# KPZ scaling of a normally dissolving resist edge

## Statement

Let $x=h(y,t)$ be a one-dimensional, single-valued resist edge that advances into the resist along its local normal at rate $R>0$. With smoothing $\nu$ and short-range noise, the small-slope equation is

$$\partial_t h=R+\nu\,\partial_y^2h+\frac{\lambda}{2}(\partial_yh)^2+\eta,\qquad \lambda=R,$$
$$\langle\eta(y,t)\eta(y',t')\rangle=2D\,\delta(y-y')\delta(t-t').$$

Put $A=D/\nu$. Let $W^2$ be the ensemble mean of the squared deviation of one edge from its own average position, and let the edge be periodic with length $L$. Then:

- **Stationary edge:** $W^2=AL/12$, so the roughness exponent is $\alpha=1/2$.
- **Long scales:** times grow as $L^{3/2}/(\lambda A^{1/2})$, so the dynamic exponent is $z=3/2$.
- **Late growth from a flat edge, before saturation:** $W^2=C(A^2\lambda t)^{2/3}$ with a pure number $C$, so the growth exponent is $\beta=1/3$.

The last two results use the scaling premise stated under "Exponents". The crossover scales are

$$\ell_c=\frac{\nu^3}{\lambda^2D},\qquad t_c=\frac{\ell_c^2}{\nu}=\frac{\nu^5}{\lambda^4D^2}.$$

| Parameter, others fixed | Small | Large |
|---|---|---|
| $\lambda$ or $D$ | linear smoothing | KPZ scaling |
| $\nu$ | KPZ scaling | linear smoothing |
| $L/\ell_c$, stationary edge | relaxation time $\propto L^2$ | relaxation time $\propto L^{3/2}$ |
| $t/t_c$, long edge | $W\propto t^{1/4}$ after the lattice regime | $W\propto t^{1/3}$ |

## Lattice model

Columns of width $a$ lose polymer slices of depth $b$ at random. With $u_i=(h_{i+1}-h_i)/a$, the mean removal rate of column $i$ is

$$w_i=\frac Rb\left[1+\frac{u_{i-1}^2+u_{i-1}u_i+u_i^2}{6}+\kappa(u_i-u_{i-1})\right].$$

For a smooth edge this gives $\lambda=R$ and $\nu=\kappa aR$. Independent removals from a flat edge give each column a variance $bRt$. Equating this to $2Dt/a$ gives $D=abR/2$. The model replaces the counting noise by Gaussian white noise of this fixed strength. Hence

$$A=\frac{b}{2\kappa},\qquad \ell_c=\frac{2\kappa^3a^2}{b}.$$

At fixed $a$, $b$ and $\kappa$, the rate $R$ sets the clock but leaves the crossover length unchanged.

## Exponents

**Roughness.** Consider the Gaussian law

$$P\propto\exp\left(-\frac{a}{2A}\sum_i u_i^2\right).$$

Smoothing and noise have zero probability current in this law. The nonlinear drift $N_i=\lambda(u_{i-1}^2+u_{i-1}u_i+u_i^2)/6$ also preserves it, because

$$\sum_i\frac{\partial N_i}{\partial h_i}=\frac{\lambda}{6a}\sum_i(u_{i-1}-u_i)=0,$$
$$\sum_iN_i\frac{\partial\ln P}{\partial h_i}=\frac{\lambda}{6A}\sum_i(u_i^3-u_{i-1}^3)=0.$$

Summing the Gaussian modes for $N=L/a$ columns gives

$$W^2=\frac{Aa}{N}\sum_{n=1}^{N-1}\frac1{4\sin^2(\pi n/N)}=\frac{AL}{12}\left(1-\frac1{N^2}\right).$$

The bracket contains the full lattice correction, and $\lambda$ does not enter.

**Dynamics.** In the frame moving at $R$, the transformation

$$h(y,t)\to h(y+\lambda\epsilon t,t)+\epsilon y+\frac{\lambda\epsilon^2t}{2}$$

preserves the equation and the noise statistics. The tilt response therefore fixes $\lambda$, while the stationary law fixes $A$. The scaling premise is that a nontrivial long-scale limit exists and depends on these two parameters alone.

Assign independent dimensions $H$ to height, $Y$ to distance along the edge and $T$ to time. Then $[A]=H^2/Y$ and $[\lambda]=Y^2/(HT)$. The one time formed with a length $L$ is $L^{3/2}/(\lambda A^{1/2})$, and the one height formed with a time $t$ is $(A^2\lambda t)^{1/3}$. This proves $z=3/2$ and $\beta=1/3$ under the premise.

## Limits and leading corrections

**Slope.** The normal velocity gives

$$R\sqrt{1+u^2}=R\left(1+\frac{u^2}{2}-\frac{u^4}{8}+\cdots\right)\quad(|u|\ll1),$$
$$R\sqrt{1+u^2}=R\left(|u|+\frac1{2|u|}+\cdots\right)\quad(|u|\gg1).$$

The leading forms meet at $|u|=1$. For Gaussian slopes of variance $\sigma^2=A/a$, the mean quartic term is $3\sigma^2/4$ of the mean quadratic term in magnitude.

**Smoothing strength.** On a long lattice edge $\sigma^2=b/(2\kappa a)$, and the smoothing part of the relative removal rate has variance $2\kappa^2\sigma^2=\kappa b/a$. Small slopes and small rate fluctuations together require $b/(2a)\ll\kappa\ll a/b$.

**Early time.** For $\lambda=0$ and a long, initially flat edge, summing the relaxing modes gives

$$W^2=\frac{2Dt}{a}e^{-s}[I_0(s)+I_1(s)],\qquad s=\frac{4\nu t}{a^2},$$

where $I_0$ and $I_1$ are modified Bessel functions. Its limits are

$$W^2=\frac{2Dt}{a}\left(1-\frac{2\nu t}{a^2}+\cdots\right)\quad(s\ll1),$$
$$W^2=D\sqrt{\frac{2t}{\pi\nu}}\left(1-\frac{a^2}{32\nu t}+\cdots\right)\quad(s\gg1).$$

The leading forms meet at $t_a=a^2/(2\pi\nu)$. Equating the second one to $C(A^2\lambda t)^{2/3}$ places the growth crossover at

$$t_\times=\frac{8}{\pi^3C^6}\,t_c.$$

**Weak nonlinearity.** Let $u_k$ be a Fourier mode of the slope in the stationary continuum edge, and let $\Gamma_k$ be the inverse time integral of its normalised correlation. Write the generator as $S+Q$, where $S$ contains smoothing and noise and $Q$ the nonlinearity. Under the stationary law $S$ is symmetric and $Q$ antisymmetric. The first-order term therefore vanishes, and the second order adds a positive rate:

$$\Gamma_k=\nu k^2+\frac{\lambda^2Ak^2}{2L}\sum_{q\ne0,k}\frac1{\nu[q^2+(k-q)^2]}+\cdots.$$

The factor $1/2$ combines the squared coefficient $(\lambda/2)^2$ with two Gaussian pairings. For $L\to\infty$ at fixed $k$, the integral over $q$ gives

$$\Gamma_k=\nu k^2\left(1+\frac1{4|k|\ell_c}+\cdots\right).$$

The correction equals the linear term at wavelength $8\pi\ell_c$, which serves as the crossover marker. For the slowest mode of a finite edge, $k_1=2\pi/L$, the discrete sum gives instead

$$\Gamma_1=\frac{4\pi^2\nu}{L^2}\left[1+\frac{\pi\tanh(\pi/2)-2}{8\pi^2}\frac{L}{\ell_c}+\cdots\right].$$

**Large length.** Periodicity imposes $\sum_iu_i=0$, so $\langle u_iu_j\rangle=(A/a)(\delta_{ij}-1/N)$. Averaging $N_i$ yields the stationary edge velocity

$$v=R+\frac{\lambda A}{3a}-\frac{\lambda A}{2L}.$$

The last term is the finite-length correction.

## Numbers for the lattice model

The assumed parameters are $a=$ 4 nm, $b=$ 0.4 nm, $\kappa=$ 1 and $R=$ 10 nm/s. They give $\nu=$ 40 nm²/s, $D=$ 8 nm³/s and $A=$ 0.200 nm.

| Quantity | Value |
|---|---|
| Lattice crossover $t_a$ | 0.0637 s |
| Crossover length $\ell_c$ | 80 nm |
| Marker wavelength $8\pi\ell_c$ | 2010 nm |
| Time scale $t_c$ | 160 s |
| Slope variance $\sigma^2$ | 0.0500 |
| Quartic-to-quadratic slope ratio | 0.0375 |
| Relative rate fluctuation $\sqrt{\kappa b/a}$ | 0.316 |

At 1 s the linear equation gives $W=$ 0.998 nm for a long, initially flat edge.

The roughness first follows the $t^{1/2}$ line of independent removals, then bends over to the $t^{1/4}$ line of linear smoothing; the two lines cross at $t_a=$ 0.0637 s. The plot shows $W$ against time from the linear equation ($\lambda=0$) together with its two leading forms, for fixed $a=$ 4 nm, $\nu=$ 40 nm²/s and $D=$ 8 nm³/s.

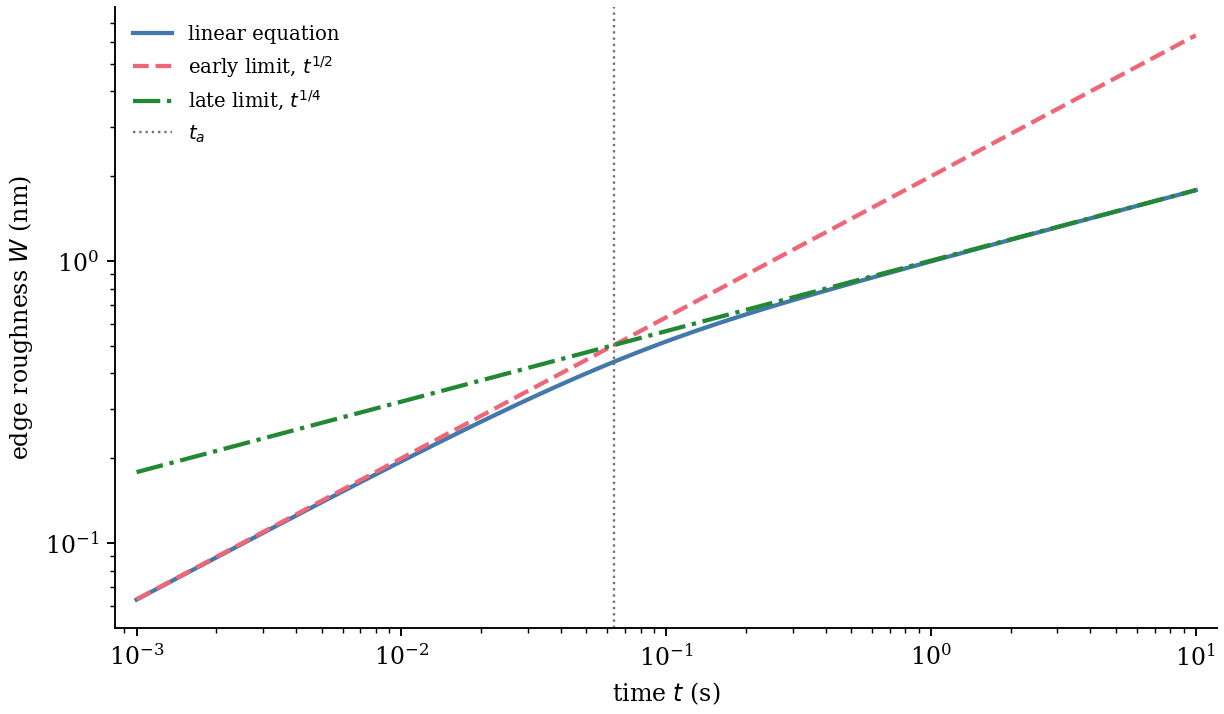

Two stationary edges lie on opposite sides of the marker wavelength:

| Quantity | Short edge | Long edge |
|---|---|---|
| $L$ (nm) | 200 | 40000 |
| $W$ (nm) | 1.83 | 25.8 |
| Velocity correction $-\lambda A/(2L)$ (nm/s) | −0.00500 | −2.50 × 10⁻⁵ |

For the short edge, the second-order relative correction to $\Gamma_1$ is 0.0279, and $1/\Gamma_1=$ 24.6 s. For the long edge, the KPZ time scale $L^{3/2}/(\lambda A^{1/2})$ is 1.79 × 10⁶ s, with its pure-number prefactor left undetermined.